# Dose and blur of the background-equalising exposure

Backscattered electrons add to a written pattern a background that follows the local pattern density. A second, weaker, defocused exposure of the complement of the pattern fills this background up towards a constant. The relative dose and the blur of that exposure are fixed below by cancelling the pattern dependence of the background at orders $k^0$ and $k^2$ in the wavenumber $k$.

## 1. Premises and conventions

Position in the plane of the resist is $\mathbf r=(x,y)$, with $r=|\mathbf r|$. A star denotes convolution. The Fourier transform is

$$\hat f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r ,$$

and a wavelength $\lambda$ corresponds to $k=2\pi/\lambda$. The normalised Gaussian of **range** $\sigma$ is

$$g_\sigma(r)=\frac{e^{-r^2/\sigma^2}}{\pi\sigma^2}. \tag{1}$$

The range is thus the $1/e$ radius. The standard deviation along one axis is $\sigma/\sqrt2$, and the full width at half maximum is $2\sigma\sqrt{\ln 2}$.

**P1. Linearity.** The energy density $E(\mathbf r)$ absorbed in one chosen plane of the resist is linear in the incident dose, and separate exposures add. The stack is laterally uniform and unbounded. Hence $E$ is the convolution of the dose map with a point-spread function $f$.

**P2. Double Gaussian.** For the focused beam,

$$f=p\,g_\alpha+q\,g_\beta,\qquad p=\frac1{1+\eta},\qquad q=\frac{\eta}{1+\eta}. \tag{2}$$

Here $\alpha$ is the forward range, $\beta>\alpha$ is the backscatter range, and $\eta>0$ is the ratio of backscattered to forward deposited energy. Both ranges include the size of the focused spot. Note that $p+q=1$ and $q/p=\eta$. Abbreviate

$$\Delta^2=\beta^2-\alpha^2 .$$

**P3. First exposure.** The dose map is $D\,P(\mathbf r)$ with $0\le P\le1$. A binary pattern has $P=1$ on the features and $P=0$ elsewhere.

**P4. Second exposure.** The complement $1-P$ is written over the whole plane, in register with the first exposure, at dose $\gamma D$ and at the same beam voltage. The beam is the focused beam convolved with $g_s$. The parameter $\gamma$ is the **relative dose** and $s$ is the **blur**.

**P5. Threshold resist.** The printed edge is the contour $E=E_{\rm th}$. This premise enters in Sections 10 and 11.

**Normalisation.** $E$ is measured in units of the energy density left by a uniform exposure at dose $D$. Accordingly $\int f\,d^2r=1$.

## 2. Properties of the Gaussian

The Gaussian factorises, $g_\sigma=G_\sigma(x)\,G_\sigma(y)$, with

$$G_\sigma(x)=\frac{e^{-x^2/\sigma^2}}{\sqrt\pi\,\sigma}.$$

**Transform.** Differentiation gives $G_\sigma'=-2xG_\sigma/\sigma^2$. Under the transform, $d/dx$ becomes $ik$ and multiplication by $x$ becomes $i\,d/dk$. So $d\hat G_\sigma/dk=-\tfrac12k\sigma^2\hat G_\sigma$, with $\hat G_\sigma(0)=1$. Integrate, and multiply the factors for the two axes:

$$\hat g_\sigma(k)=e^{-k^2\sigma^2/4}. \tag{3}$$

**Convolution.** By the convolution theorem transforms multiply, so squared ranges add:

$$g_a*g_b=g_{\sqrt{a^2+b^2}}. \tag{4}$$

**Mean-square radius.** With $t=r^2/\sigma^2$,

$$\int r^2g_\sigma\,d^2r=\sigma^2\int_0^\infty t\,e^{-t}\,dt=\sigma^2. \tag{5}$$

**Dependence on the squared range.** Put $w=\sigma^2$. The $w$-derivative of (3) is $-\tfrac14k^2\hat g_\sigma$, and $-k^2$ is the transform of the Laplacian. Therefore

$$\frac{\partial g_{\sqrt w}}{\partial w}=\tfrac14\nabla^2g_{\sqrt w}. \tag{6}$$

**Response to a step.** For the unit step $\Theta(x)$ the integral over $y$ gives 1, and

$$(\Theta*g_\sigma)(x)=\int_{-\infty}^xG_\sigma(x')\,dx'=\tfrac12\left[1+\operatorname{erf}\frac x\sigma\right]. \tag{7}$$

## 3. The first exposure alone

By P1 to P3,

$$E_1=P*f=p\,A+q\,P*g_\beta,\qquad A\equiv P*g_\alpha . \tag{8}$$

The term $pA$ is the **forward image**: the pattern, blurred over the short range $\alpha$. Define the **background** as all the rest of the absorbed energy,

$$B\equiv E-pA .$$

For the first exposure alone, $B=q\,P*g_\beta$. This is $q$ times the pattern density averaged over the range $\beta$. Since $g_\beta$ is positive with unit integral, $0\le B\le q$. The lower value belongs to an empty plane and the upper value to a fully written one.

Two identical features in different surroundings therefore sit on different backgrounds. The aim is to make $B$ independent of $P$ while keeping the forward image $pA$.

## 4. Both exposures: the residual kernel

By P4 the second exposure has the point-spread function $g_s*f$. Its electrons scatter forwards and backwards like those of the first. By (2) and (4),

$$g_s*f=p\,g_{\sigma_1}+q\,g_{\sigma_2},\qquad \sigma_1^2=\alpha^2+s^2,\qquad \sigma_2^2=\beta^2+s^2 . \tag{9}$$

This function has unit integral, so its convolution with the constant 1 is 1. The second exposure deposits

$$E_2=\gamma\,(1-P)*g_s*f=\gamma-\gamma\,P*\left(p\,g_{\sigma_1}+q\,g_{\sigma_2}\right). \tag{10}$$

Add (8) and (10), and subtract the forward image:

$$B=\gamma+P*\rho,\qquad \rho=q\,g_\beta-\gamma\left(p\,g_{\sigma_1}+q\,g_{\sigma_2}\right). \tag{11}$$

All pattern dependence of the background is carried by the **residual kernel** $\rho$. Its three terms are the backscatter of the first exposure, the forward part of the second, and the backscatter of the second. By (3),

$$\hat\rho(k)=q\,e^{-k^2\beta^2/4}-\gamma\,e^{-k^2s^2/4}\left(p\,e^{-k^2\alpha^2/4}+q\,e^{-k^2\beta^2/4}\right). \tag{12}$$

To read this function, take a sinusoidal pattern $P=c_0+c_1\cos kx$. Convolution with the even kernel $\rho$ multiplies each Fourier component by $\hat\rho$:

$$B=\gamma+c_0\,\hat\rho(0)+c_1\,\hat\rho(k)\cos kx . \tag{13}$$

So $\hat\rho(k)$ is the ripple of the background per unit ripple of the pattern. A background that is uniform at long wavelength means a $\hat\rho$ that vanishes to high order at $k=0$.

Expand each exponential of (12) as $1-k^2\sigma^2/4+O(k^4)$. The second exposure contributes the combination

$$p\,\sigma_1^2+q\,\sigma_2^2=s^2+p\,\alpha^2+q\,\beta^2 ,$$

where $p+q=1$ was used. Then

$$\hat\rho(k)=(q-\gamma)-\frac{k^2}{4}\left[q\beta^2-\gamma\left(s^2+p\alpha^2+q\beta^2\right)\right]+O(k^4). \tag{14}$$

Odd powers are absent because (12) is a function of $k^2$. The two parameters $\gamma$ and $s$ can be used to cancel the two terms shown.

## 5. Order $k^0$: the dose

The constant term of (14) vanishes for $\gamma=q$, that is,

$$\boxed{\gamma=\frac{\eta}{1+\eta}} \tag{15}$$

The blur does not enter, because defocusing moves energy sideways without changing its total.

The same condition follows from a uniform coverage $P=c$. The first exposure gives the background $qc$. The second gives $\gamma(1-c)$, forward and backscattered parts together. The sum

$$B=\gamma+c\,(q-\gamma)$$

is independent of $c$ for $\gamma=q$ and for no other dose. Its value is then

$$B=q .$$

The equalised background is that of a fully written plane in the first exposure. From here on $\gamma=q$, and the kernel reads

$$\rho=q\left(g_\beta-p\,g_{\sigma_1}-q\,g_{\sigma_2}\right). \tag{16}$$

## 6. Order $k^2$: the blur

Insert $\gamma=q$ in the square bracket of (14):

$$q\left[\beta^2-s^2-p\alpha^2-q\beta^2\right]=q\left[p\,(\beta^2-\alpha^2)-s^2\right].$$

Hence

$$\hat\rho(k)=\frac q4\left(s^2-p\,\Delta^2\right)k^2+O(k^4). \tag{17}$$

Since $q>0$, the $k^2$ term vanishes for $s^2=p\Delta^2$ and for no other blur. The root is real because $\beta>\alpha$. Call it $s_*$:

$$\boxed{s_*=\sqrt{\frac{\beta^2-\alpha^2}{1+\eta}}\;\xrightarrow{\ \alpha/\beta\to0\ }\;\frac{\beta}{\sqrt{1+\eta}}} \tag{18}$$

Under P1 to P4, conditions (15) and (18) together are necessary and sufficient for $\hat\rho=O(k^4)$.

**Size of the forward correction.** The ratio of $s_*$ to its limiting form is $\sqrt{1-\alpha^2/\beta^2}$. It falls short of 1 by

$$1-\sqrt{1-\alpha^2/\beta^2}=\frac{\alpha^2/\beta^2}{1+\sqrt{1-\alpha^2/\beta^2}}, \tag{19}$$

which lies between $\alpha^2/2\beta^2$ and $\alpha^2/\beta^2$.

**Meaning in real space.** By (5), the condition on $s$ equates two mean-square radii:

$$\underbrace{\beta^2}_{\text{first backscatter}}=\underbrace{s^2}_{\text{defocus}}+\underbrace{p\,\alpha^2+q\,\beta^2}_{\text{scattering in the second exposure}} .$$

The dose (15) matches the weight of the backscatter halo. The blur (18) matches its mean-square radius. Scattering already provides the part $p\alpha^2+q\beta^2$ of that radius squared, and the defocus supplies the remainder.

**Role of the second backscatter.** Suppose the whole deposit of the second exposure were assigned the forward shape $g_{\sigma_1}$. The matching condition would then be $\sigma_1=\beta$, or $s=\Delta$. Inserted in (17), this choice leaves

$$\hat\rho=\frac q4(1-p)\,\Delta^2k^2+O(k^4)=\frac{q^2}{4}\,(k\Delta)^2+O(k^4).$$

The factor $1/\sqrt{1+\eta}$ in (18) is thus the effect of the backscatter of the second exposure. It removes this $k^2$ term.

## 7. What remains: order $k^4$

Set $s=s_*$. The squared ranges in (9) become

$$w_1=\sigma_1^2=\beta^2-q\Delta^2,\qquad w_2=\sigma_2^2=\beta^2+p\Delta^2 ,$$

so that $p\,w_1+q\,w_2=\beta^2$. By (16), every quantity linear in $\rho$ has the form $q\,\mathcal L[\psi]$. Here $\psi(w)$ is the same quantity evaluated for a single Gaussian of squared range $w$, and

$$\mathcal L[\psi]=\psi(\beta^2)-p\,\psi(w_1)-q\,\psi(w_2).$$

**Lemma.** If $\psi$ has a continuous second derivative on $[w_1,w_2]$, there is a $\xi$ in that interval with

$$\mathcal L[\psi]=-\tfrac12\,p\,q\,\Delta^4\,\psi''(\xi). \tag{20}$$

*Proof.* Apply Taylor's theorem about $\beta^2$, with the Lagrange remainder:

$$\psi(w_1)=\psi(\beta^2)-q\Delta^2\psi'(\beta^2)+\tfrac12q^2\Delta^4\psi''(\xi_1),$$

$$\psi(w_2)=\psi(\beta^2)+p\Delta^2\psi'(\beta^2)+\tfrac12p^2\Delta^4\psi''(\xi_2).$$

Multiply the first line by $p$ and the second by $q$, and add. The constant terms sum to $\psi(\beta^2)$ and the first derivatives cancel. This leaves

$$\mathcal L[\psi]=-\tfrac12\,p\,q\,\Delta^4\left[q\,\psi''(\xi_1)+p\,\psi''(\xi_2)\right].$$

The bracket is a weighted mean of two values of $\psi''$. By the intermediate value theorem it equals $\psi''(\xi)$ at some point between $\xi_1$ and $\xi_2$. ∎

**Sinusoidal patterns.** Take $\psi=e^{-k^2w/4}$, for which $\psi''=k^4\psi/16$. Then

$$\hat\rho(k)=-\frac{p\,q^2}{32}\,(k\Delta)^4\,e^{-k^2\xi/4},\qquad w_1\le\xi\le w_2 , \tag{21}$$

where $\xi$ depends on $k$. At long wavelength the exponential tends to 1:

$$\hat\rho(k)=-\frac{\eta^2}{32\,(1+\eta)^3}\,(k\Delta)^4+O(k^6). \tag{22}$$

Three consequences follow.

- The $k^4$ coefficient is nonzero for every $\eta>0$. Both parameters are already fixed, so no second exposure of the form P4 cancels the orders $k^0$, $k^2$ and $k^4$ together.
- $\hat\rho(k)<0$ for every $k>0$. By (13), the remaining ripple is in antiphase with the pattern.
- The exponential in (21) is at most $e^{-k^2w_1/4}$. So the magnitude of the leading term in (22) bounds $|\hat\rho|$ at every $k$, and $\hat\rho$ also tends to zero at short wavelength.

**Smooth patterns.** Let $P$ have bounded continuous derivatives through fourth order. Take $\psi(w)=(P*g_{\sqrt w})(\mathbf r)$ at a fixed point. Use (6) twice and move the Laplacians onto $P$ by parts:

$$\psi''=\tfrac1{16}\,(\nabla^4P)*g_{\sqrt w}.$$

An average with a positive normalised weight cannot exceed the supremum of what is averaged. With (11) and (20),

$$|B-q|\le\frac{p\,q^2\,\Delta^4}{32}\,\sup|\nabla^4P| . \tag{23}$$

The slope and the curvature of the coverage do not appear in this bound.

## 8. A bound for arbitrary patterns

Binary patterns have steps, so (23) does not apply to them. A bound follows instead from the sign of the kernel, still with $s=s_*$:

$$\rho(r)=q\,\mathcal L\!\left[\frac{e^{-r^2/w}}{\pi w}\right].$$

1. At $r=0$ the argument is $1/(\pi w)$, whose second derivative is positive. By (20), $\rho<0$ at the origin.
2. At large $r$ the widest Gaussian, $g_{\sigma_2}$, dominates. It enters with a minus sign, so $\rho<0$ there too.
3. The integral of $\rho$ is $\hat\rho(0)=0$, so $\rho$ is positive somewhere between.
4. As a function of $r^2$, $\rho$ is a sum of three exponentials with different rates. Divide by one of them and differentiate. The result is a sum of two exponentials, which has at most one zero. By Rolle's theorem $\rho$ has at most two zeros in $r>0$.

Hence $\rho$ is positive on a single ring $r_1<r<r_2$ and negative inside and outside it. The weight of $g_{\sqrt w}$ on the ring is $e^{-r_1^2/w}-e^{-r_2^2/w}$, so the positive part of $\rho$ has the weight

$$M=q\,\mathcal L\!\left[e^{-r_1^2/w}-e^{-r_2^2/w}\right]. \tag{24}$$

By step 3 the negative part has the weight $-M$. Since $0\le P\le1$, every pattern obeys

$$|B-q|\le M . \tag{25}$$

The bound is reached at the centre of a pattern that consists of the ring, and at the centre of its complement. Over all patterns the background thus spans $2M$, against $q$ for the first exposure alone.

**The blur that cancels the kernel at the origin.** Step 1 shows that $s_*$ does not make $\rho$ vanish at $r=0$. By (1) and (16), that would require

$$\frac1{\beta^2}=\frac{p}{\alpha^2+s^2}+\frac{q}{\beta^2+s^2}.$$

Clearing the denominators gives $s^4+\alpha^2s^2-p\beta^2\Delta^2=0$. The positive root is

$$s_0^2=\tfrac12\left(\sqrt{\alpha^4+4p\beta^2\Delta^2}-\alpha^2\right), \tag{26}$$

and $s_0\to\beta/(1+\eta)^{1/4}$ as $\alpha/\beta\to0$. At $s=s_*$ the left side of the quadratic equals $-pq\Delta^4<0$, so $s_0>s_*$. By (17), this blur leaves a positive $k^2$ term.

## 9. The border of a grating field

Let lines parallel to $y$ fill the half-plane $x>0$. The pitch is $\Lambda$ and the line width is $c\Lambda$, with $0<c<1$. The lines are centred at $x=(j+\tfrac12)\Lambda$, for $j=0,1,2,\dots$

**Replacing the lines by their mean.** Write $P=c\,\Theta+h$. Within each period, $h=-c$ in the spaces and $h=1-c$ on the line. Let $h_1$ be the integral of $h$ from $x=0$, and $h_2$ the integral of $h_1$.

The mean of $h$ over a period is zero, so $h_1$ vanishes at the ends of each period. Since $h$ is symmetric about the line centre, $h_1$ is antisymmetric about it, and $h_2$ also vanishes at the ends of each period.

Over the first half of a period, $h_1$ is a triangle of base $\Lambda/2$ and depth $c(1-c)\Lambda/2$. Its area gives

$$\max|h_2|=\tfrac18\,c(1-c)\,\Lambda^2 .$$

Two integrations by parts give $h*G_\sigma=h_2*G_\sigma''$. The extrema of $G_\sigma'$ lie at $x=\pm\sigma/\sqrt2$, so

$$\int|G_\sigma''|\,dx=4\max|G_\sigma'|=\frac4{\sigma^2}\sqrt{\frac2{\pi e}} .$$

The product of the last two results bounds the error of the replacement:

$$|h*G_\sigma|\le\frac{c(1-c)}{\sqrt{2\pi e}}\,\frac{\Lambda^2}{\sigma^2}. \tag{27}$$

The magnitudes of the three weights in (16) add up to $2q$. Replacing $P$ by $c\,\Theta$ therefore changes $B$ by at most $2q$ times (27), taken at the smallest of the three ranges.

**Background profiles.** Let $B_\infty$ be the background deep inside the field. For the first exposure alone, (7) and (8) give

$$B-B_\infty=-\frac{qc}2\left[1-\operatorname{erf}\frac x\beta\right],\qquad B_\infty=qc . \tag{28}$$

With the second exposure at dose (15) and any blur, the constant terms of (7) cancel in (16):

$$B-B_\infty=\frac{qc}2\left[\operatorname{erf}\frac x\beta-p\operatorname{erf}\frac x{\sigma_1}-q\operatorname{erf}\frac x{\sigma_2}\right],\qquad B_\infty=q . \tag{29}$$

Profile (28) has lost half its interior value at the border. Profile (29) is odd in $x$ and vanishes both at the border and far from it. Its derivative is a sum of at most three exponentials in $x^2$. By the argument of step 4 in Section 8, it has at most two extrema in $x>0$.

## 10. Printed width and modulation

Consider one edge of a line, at $x=x_e$, with the line on the side $x<x_e$. Make two further assumptions. The other edges are far enough away, on the scale $\alpha$, for their terms in $A$ to be dropped. The background is constant across the line and has its value at the line centre. By (7),

$$E=\frac p2\left[1-\operatorname{erf}\frac{x-x_e}{\alpha}\right]+B .$$

Choose the dose $D$ so that the lines deep in the field print at their nominal width. In the present units this means $E_{\rm th}=p/2+B_\infty$.

By P5, an edge on the background $B$ prints at $x_e+\delta$, where $E=E_{\rm th}$. This gives

$$\operatorname{erf}\frac\delta\alpha=\frac{2\,(B-B_\infty)}p . \tag{30}$$

A solution exists for $|B-B_\infty|<p/2$. Both edges move outwards by $\delta$, so the line width changes by $2\delta$. The slope of the forward image at the nominal edge has magnitude $p/(\sqrt\pi\,\alpha)$, with or without the second exposure.

Deep in the field, take $A=1$ at the line centres and $A=0$ at the centres of the spaces. Then $E_{\max}=p+B_\infty$ and $E_{\min}=B_\infty$. The modulation is

$$m=\frac{E_{\max}-E_{\min}}{E_{\max}+E_{\min}}=\frac p{p+2B_\infty}.$$

Insert $B_\infty=qc$ for one exposure and $B_\infty=q$ for two, and use $q/p=\eta$:

$$m_1=\frac1{1+2\eta c},\qquad m_2=\frac1{1+2\eta}. \tag{31}$$

Since $c<1$, equalising the background lowers the modulation.

## 11. Numerical illustration: a grating field at 100 kV

A model stack stands for resist on silicon written at 100 kV. Its scattering parameters are assumed: $\alpha$ = 20 nm, $\beta$ = 30 µm and $\eta$ = 0.6. All results below belong to this model. The field is that of Section 9, with pitch $\Lambda$ = 200 nm and coverage $c$ = 0.5.

**Settings of the second exposure.** Equation (2) gives $p$ = 0.625 and $q$ = 0.375. By (15) and (18), the complement is written with

- relative dose $\gamma$ = 0.375,
- blur $s_*$ = 23.7 µm, a full width at half maximum of 39.5 µm.

By (19), $s_*$ lies below $\beta/\sqrt{1+\eta}$ by the fraction 2.2 × 10⁻⁷. The two parts of the second deposit have the ranges $\sigma_1$ = 23.7 µm and $\sigma_2$ = 38.2 µm.

**Bound for any pattern.** The kernel is positive between $r_1$ = 22.5 µm and $r_2$ = 55.8 µm. Equation (24) gives $M$ = 0.0248. Over all patterns the background spans 0.0495, against 0.375 without the second exposure.

**Border of the field.** The table gives the extreme value of $B-B_\infty$ inside the field and its position $x$, from (28) and (29). Without correction it is taken at the centre of the first line. The width change of a line at that position follows from (30). The last column is (12) for a slow variation of the coverage, of wavelength $\lambda$ = 600 µm. The three corrected rows all use the dose (15).

| Second exposure | $s$ (µm) | $x$ (µm) | $B-B_\infty$ | $2\delta$ (nm) | $\hat\rho(2\pi/\lambda)$ |
|---|---|---|---|---|---|
| none | – | 0.100 | −0.0934 | −10.9 | 0.366 |
| $s=\Delta$ | 30.0 | 25.0 | 0.00584 | 0.662 | 0.00334 |
| $s=s_0$ | 26.7 | 34.8 | 0.00209 | 0.237 | 0.00147 |
| $s=s_*$ | 23.7 | 15.5 | −0.00285 | −0.324 | −2.60 × 10⁻⁵ |

By (27), replacing the lines by their mean changes $B$ by at most 3.2 × 10⁻⁶ in any row. The nearest other edge, dropped in (30), contributes at most 1.1 × 10⁻¹¹ to $A$.

At the wavelength $\lambda$, the blur $s_*$ leaves the smallest ripple of the four cases. The leading term (22) gives −2.68 × 10⁻⁵ for it, against −2.60 × 10⁻⁵ from the full expression (12).

At long wavelength the ripple falls as $\lambda^{-4}$ with the blur $s_*$ and only as $\lambda^{-2}$ with $s_0$ or $\Delta$, while without a second exposure it tends to $q$. The figure shows this on logarithmic axes, with $|\hat\rho(2\pi/\lambda)|$ from (12) for the four cases of the table, at $\alpha$ = 20 nm, $\beta$ = 30 µm and $\eta$ = 0.6. The magnitude of the leading term (22) lies above the curve for $s_*$ throughout and merges with it as $\lambda$ grows.

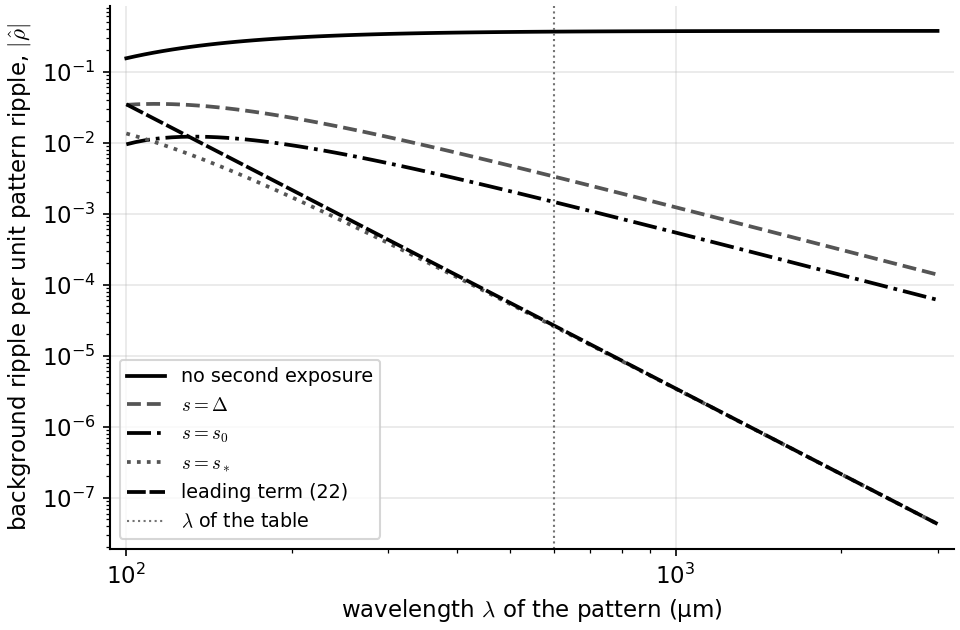

At the abrupt border, $s_0$ leaves a smaller peak than $s_*$. Cancellation through order $k^2$ is therefore a different condition from the smallest peak error at a step. With $s_*$, the second extremum of (29) is the smaller one: it has the value 7.07 × 10⁻⁴ and lies at $x$ = 49.8 µm.

With the dose (15) and the blur (18), the largest width error in the field falls from 10.9 nm to 0.324 nm, a factor of 34. By (31), the modulation falls from 0.625 to 0.455.